\section*{Absorbing-sphere rate coefficient for mutual neutralisation}

\subsection*{Statement}

A positive ion of charge $+e$ and mass $m_+$ and a negative ion of charge $-e$ and mass $m_-$ neutralise each other, as in $\mathrm{H^+ + H^- \to H + H}$. The rate coefficient $K$ is defined so that the number of events per unit volume and time is $K n_+ n_-$, where $n_\pm$ are the ion densities. Units are SI, the temperature $T$ is in kelvin, and $\mu = m_+m_-/(m_+ + m_-)$ is the reduced mass. The model has four premises.

\begin{enumerate}
\item[(P1)] Each pair moves by classical, nonrelativistic mechanics, undisturbed by third particles or external fields.
\item[(P2)] At separations $r > R_c$ the potential energy is $V(r) = -C/r$, with $C = e^2/(4\pi\varepsilon_0)$.
\item[(P3)] A pair is neutralised and removed as soon as its separation falls to $R_c$. This radius does not depend on the velocities.
\item[(P4)] All pairs are supplied, at a steady rate, from infinite separation. There the ions are uniformly distributed and uncorrelated, and both species have Maxwellian velocities at temperature $T$ with no drift.
\end{enumerate}

Under these premises
\begin{equation}
K = \pi R_c^2 \sqrt{\frac{8k_BT}{\pi\mu}}
\left[1 + \frac{e^2}{4\pi\varepsilon_0 R_c\,k_BT}\right].
\label{eq:K}
\end{equation}
With the abbreviations
\begin{equation}
U = \frac{C}{R_c}, \qquad x = \frac{U}{k_BT}, \qquad
\bar u = \sqrt{\frac{8k_BT}{\pi\mu}},
\label{eq:abbr}
\end{equation}
the result reads $K = \pi R_c^2\,\bar u\,(1+x)$. Here $U$ is the depth of the potential at the sphere and $\bar u$ is the mean relative speed of distant ions. The factor $1+x$ is the enhancement over the rate coefficient $\pi R_c^2\bar u$ of the same sphere without attraction.

For cold ions, $k_BT \ll U$, the second term in the bracket dominates and $K$ approaches
\begin{equation}
K_{\mathrm{cold}} = \pi R_c^2\,\bar u\,x
= \frac{e^2 R_c}{\varepsilon_0\sqrt{2\pi\mu k_BT}},
\qquad
\frac{K}{K_{\mathrm{cold}}} = 1 + \frac{k_BT}{U}.
\label{eq:cold}
\end{equation}
This limit scales as $T^{-1/2}$ and is linear in $R_c$. At general temperature, Eq.~\eqref{eq:K} is the sum of a term in $T^{1/2}$ and a term in $T^{-1/2}$ whose ratio is $1:x$, so the local exponent is
\begin{equation}
\gamma = \frac{d\ln K}{d\ln T} = \frac{1}{2}\,\frac{1-x}{1+x}.
\label{eq:slope}
\end{equation}
It rises from $-1/2$ to $+1/2$ with increasing temperature and vanishes at $k_BT = U$, where $K$ has its minimum $K_{\min} = 2\pi R_c^2\sqrt{8U/(\pi\mu)}$.

With rising temperature, $K$ first falls along the cold-ion form $K_{\mathrm{cold}}$, passes through a broad minimum, and then climbs towards the value $\pi R_c^2\bar u$ without attraction. On logarithmic axes these two limits are straight lines, whose sum is $K$ and which cross at $k_BT = U$. The curves are drawn for $\mathrm{H^+}$ with $\mathrm{H^-}$ and an assumed radius $R_c = 1$ nm, which puts the minimum at $T = 1.67 \times 10^{4}$ K.

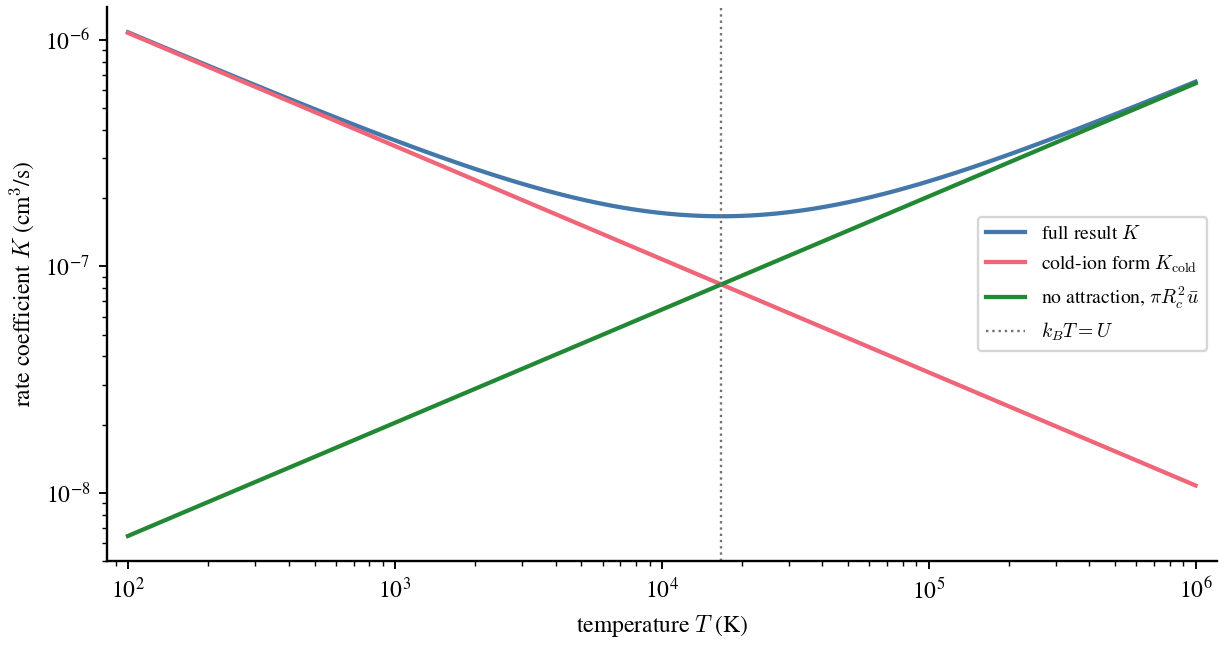

\subsection*{Values for $\mathrm{H^+}$ with $\mathrm{H^-}$}

Take $m_+$ as the proton mass and $m_-$ as the proton mass plus two electron masses, so that $\mu = 0.5039$ amu. Take an assumed radius $R_c = 1$ nm; the numbers that follow belong to the model with this radius. Then $U = 1.44$ eV, and Eqs.~\eqref{eq:K}, \eqref{eq:cold} and \eqref{eq:slope} give the following values.

\begin{center}
\begin{tabular}{ccccc}
\hline
$T$ (K) & $x$ & $K$ (cm$^3$/s) & $K/K_{\mathrm{cold}}$ & $\gamma$ \\
\hline
$100$ & $167$ & $1.08 \times 10^{-6}$ & $1.006$ & $-0.494$ \\
$300$ & $55.7$ & $6.32 \times 10^{-7}$ & $1.018$ & $-0.482$ \\
$1000$ & $16.7$ & $3.61 \times 10^{-7}$ & $1.060$ & $-0.444$ \\
$3000$ & $5.57$ & $2.32 \times 10^{-7}$ & $1.180$ & $-0.348$ \\
$30000$ & $0.557$ & $1.74 \times 10^{-7}$ & $2.795$ & $0.142$ \\
\hline
\end{tabular}
\end{center}

At $300$ K the cold-ion form lies $1.8$ percent below the full result. The minimum is $K_{\min} = 1.66 \times 10^{-7}$ cm$^3$/s, reached at $T = 1.67 \times 10^{4}$ K.

\subsection*{Relative motion}

Both derivations start from the same one-body problem. By (P1) the centre of mass moves uniformly, and by (P2) the separation $\mathbf r = \mathbf r_+ - \mathbf r_-$ and the relative velocity $\mathbf v = \dot{\mathbf r}$ obey
\begin{equation}
\mu\dot{\mathbf v} = -\frac{C\,\mathbf r}{r^3}, \qquad
E = \frac{1}{2}\mu v^2 - \frac{C}{r} = \text{constant}.
\label{eq:motion}
\end{equation}
Let $\mathbf u$ denote the relative velocity at infinite separation before the encounter, so that $E = \mu u^2/2$. By (P4) each Cartesian component of $\mathbf u$ is the difference of two independent Gaussian variables of zero mean. It is therefore Gaussian, with variance $k_BT/m_+ + k_BT/m_- = k_BT/\mu$. The normalised distribution of $\mathbf u$ is
\begin{equation}
F(u) = A\exp\left(-\frac{\mu u^2}{2k_BT}\right), \qquad
A = \left(\frac{\mu}{2\pi k_BT}\right)^{3/2},
\label{eq:maxwell}
\end{equation}
and its constant is related to the mean speed by
\begin{equation}
\frac{8\pi A}{\mu^2} = \frac{\bar u}{(k_BT)^2}.
\label{eq:norm}
\end{equation}

\subsection*{First derivation: orbits and the cross section}

This route finds which orbits reach the sphere at a given energy and then averages over energy.

A pair that arrives with speed $u$ and impact parameter $b$ has angular momentum $L = \mu u b$, which the central force conserves. The kinetic energy of its transverse motion is $L^2/(2\mu r^2) = Eb^2/r^2$, so that
\begin{equation}
E = \frac{1}{2}\mu\dot r^2 + \frac{Eb^2}{r^2} - \frac{C}{r}.
\end{equation}
Multiplication by $r^2$ gives
\begin{equation}
\frac{1}{2}\mu r^2\dot r^2 = Er^2 + Cr - Eb^2 \equiv g(r).
\label{eq:g}
\end{equation}
For $E>0$ the function $g$ increases monotonically on $r \ge 0$, from $g(0) = -Eb^2 \le 0$ to infinity. It thus has a single non-negative zero,
\begin{equation}
r_{\min} = \sqrt{\frac{C^2}{4E^2} + b^2} - \frac{C}{2E}.
\end{equation}
The radial velocity cannot vanish at any larger separation, so the ions approach each other until they reach either $r_{\min}$ or the sphere. By (P3) they neutralise if $r_{\min} \le R_c$, and otherwise they separate again. Since $g$ is monotonic, the condition for neutralisation is equivalent to $g(R_c) \ge 0$, that is, to
\begin{equation}
b^2 \le b_c^2 = R_c^2\left(1 + \frac{U}{E}\right).
\label{eq:bc}
\end{equation}
The orbits that react fill a disc of radius $b_c$ in the plane normal to $\mathbf u$. The cross section is the area of this disc:
\begin{equation}
\sigma(E) = \pi R_c^2\left(1 + \frac{U}{E}\right).
\label{eq:sigma}
\end{equation}
In the hydrogen model above, a pair with $E = k_BT$ at $300$ K has $b_c = 7.53$ nm.

The positive ions with relative velocity in $d^3u$ present a flux $n_+ uF(u)\,d^3u$ to each negative ion. Multiplying by $\sigma$ and by $n_-$ and integrating gives the number of events per unit volume and time. Hence
\begin{equation}
K = \int_0^\infty \sigma\,u\,F(u)\,4\pi u^2\,du.
\label{eq:average}
\end{equation}
With $u^3\,du = 2E\,dE/\mu^2$ and Eq.~\eqref{eq:norm}, this becomes
\begin{equation}
K = \frac{\bar u}{(k_BT)^2}\int_0^\infty \sigma(E)\,E\,\exp\left(-\frac{E}{k_BT}\right)dE.
\end{equation}
The product $\sigma E = \pi R_c^2(E+U)$ stays finite as $E \to 0$, so the integral converges although the cross section diverges. The term in $E$ integrates to $(k_BT)^2$ and the term in $U$ to $Uk_BT$. Therefore
\begin{equation}
K = \frac{\pi R_c^2\,\bar u}{(k_BT)^2}\left[(k_BT)^2 + Uk_BT\right]
= \pi R_c^2\,\bar u\,(1+x),
\end{equation}
which is Eq.~\eqref{eq:K}.

\subsection*{Second derivation: phase-space flux through the sphere}

This route finds the distribution of pairs on the sphere itself and counts those that cross it. It uses neither an impact parameter nor the conservation of angular momentum.

Let $n_+n_- f(\mathbf r,\mathbf v)\,d^3r\,d^3v$ be the number of pairs per unit volume with separation in $d^3r$ and relative velocity in $d^3v$. The motion \eqref{eq:motion} is Hamiltonian, so Liouville's theorem applies outside the sphere. In the steady state it reads
\begin{equation}
\mathbf v\cdot\nabla_{\mathbf r} f - \frac{C}{\mu r^3}\,\mathbf r\cdot\nabla_{\mathbf v} f = 0,
\label{eq:liouville}
\end{equation}
and states that $f$ is constant along each trajectory. The value of $f$ at an inward-moving point of the sphere is thus fixed by where the trajectory through that point came from. There are two cases, apart from the set $E=0$, which has zero measure.

If $E<0$, Eq.~\eqref{eq:motion} confines the motion to $r \le C/|E|$. Such a trajectory does not come from infinity, and by (P4) it carries $f=0$.

If $E>0$, consider the squared separation $s = r^2$. Its first derivative is $\dot s = 2\,\mathbf r\cdot\mathbf v$, and Eq.~\eqref{eq:motion} gives
\begin{equation}
\ddot s = 2v^2 - \frac{2C}{\mu r} = \frac{1}{\mu}\left(4E + \frac{2C}{r}\right) > 0.
\label{eq:convex}
\end{equation}
Let the pair be on the sphere and moving inward at time $t=0$, so that $\dot s(0)<0$. Because $s(t)$ is convex, it lies above its tangent, and $s(t) > R_c^2 + |\dot s(0)|\,|t|$ for all $t<0$. The trajectory has therefore not met the sphere before, and it comes from infinity. There its kinetic energy was $E$ and its distribution was the Maxwellian \eqref{eq:maxwell}, so it carries $f = A\exp(-E/k_BT)$.

On the sphere $E = \mu v^2/2 - U$, and the two cases are separated by the escape speed $v_e = \sqrt{2U/\mu}$. For every inward direction,
\begin{equation}
f(R_c,v) =
\begin{cases}
A\exp\left(x - \dfrac{\mu v^2}{2k_BT}\right), & v > v_e,\\
0, & v < v_e.
\end{cases}
\label{eq:surface}
\end{equation}
By (P3) every inward crossing is one neutralisation and no pair comes out again. With $\theta$ the angle between $\mathbf v$ and the inward normal, $K$ is the area of the sphere times the inward flux density:
\begin{equation}
K = 4\pi R_c^2\int_0^{\pi/2} 2\pi\sin\theta\cos\theta\,d\theta
\int_{v_e}^\infty v^3 f(R_c,v)\,dv.
\label{eq:flux}
\end{equation}
The angular integral equals $\pi$. In terms of the local kinetic energy in thermal units, $y = \mu v^2/(2k_BT)$, one has $v^3\,dv = 2(k_BT/\mu)^2\,y\,dy$, and the lower limit is $y=x$. Thus
\begin{equation}
K = \pi R_c^2\,\frac{8\pi A\,(k_BT)^2}{\mu^2}\,\exp(x)\int_x^\infty y\exp(-y)\,dy.
\label{eq:fluxy}
\end{equation}
The fraction equals $\bar u$ by Eq.~\eqref{eq:norm}, and integration by parts gives $(1+x)\exp(-x)$ for the integral. The exponentials cancel and leave $K = \pi R_c^2\,\bar u\,(1+x)$, which is again Eq.~\eqref{eq:K}.

\subsection*{What each route assumes}

Both routes rest on (P1)--(P4), and these premises are the range of validity of Eq.~\eqref{eq:K}. Both use the velocities of the two species through the distribution of $\mathbf u$. If the species are Maxwellian at different temperatures $T_+$ and $T_-$, the variance of each component of $\mathbf u$ is $k_BT_+/m_+ + k_BT_-/m_-$. Both derivations then hold with
\begin{equation}
T = \frac{m_-T_+ + m_+T_-}{m_+ + m_-}.
\end{equation}

\paragraph{The orbit route.} It needs a central force, so that $L$ is conserved. It also needs the monotonic rise of $g(r)$, which excludes a centrifugal barrier outside the sphere and lets a condition at $r=R_c$ decide the fate of the whole orbit. Bound pairs do not appear, because the counting is done on incoming orbits at infinity. The Maxwellian enters in the last step, so Eq.~\eqref{eq:sigma} is independent of it. For any distribution of $\mathbf u$ with finite averages $\langle u\rangle$ and $\langle 1/u\rangle$, including one with a drift,
\begin{equation}
K = \pi R_c^2\left[\langle u\rangle + \frac{2U}{\mu}\left\langle\frac{1}{u}\right\rangle\right].
\end{equation}

\paragraph{The flux route.} It needs a steady state and an incoming distribution that depends on $\mathbf u$ through the energy, since Eq.~\eqref{eq:surface} was obtained without finding the direction from which each trajectory arrived. It does not need a central force. The potential enters through three properties: it vanishes at infinity, it equals $-U$ on the whole sphere, and every inward state of positive energy traces back to infinity without meeting the sphere. Equation~\eqref{eq:convex} proves the last property for the Coulomb attraction. Any other static potential with these properties and $U \ge 0$ gives the same $K = \pi R_c^2\,\bar u\,(1+x)$.

The flux route also uses explicitly that the bound states are empty. If they were filled with the Boltzmann weight $A\exp(-E/k_BT)$, the lower limit in Eq.~\eqref{eq:fluxy} would be zero and the inward flux would give
\begin{equation}
K_{\mathrm{filled}} = \pi R_c^2\,\bar u\,\exp(x).
\end{equation}
Pairs that arrive from infinity carry the fraction $(1+x)\exp(-x)$ of this equilibrium flux. The $T^{-1/2}$ law for cold ions thus depends on (P1) and (P4), under which no collision with a third particle and no source places pairs in bound orbits.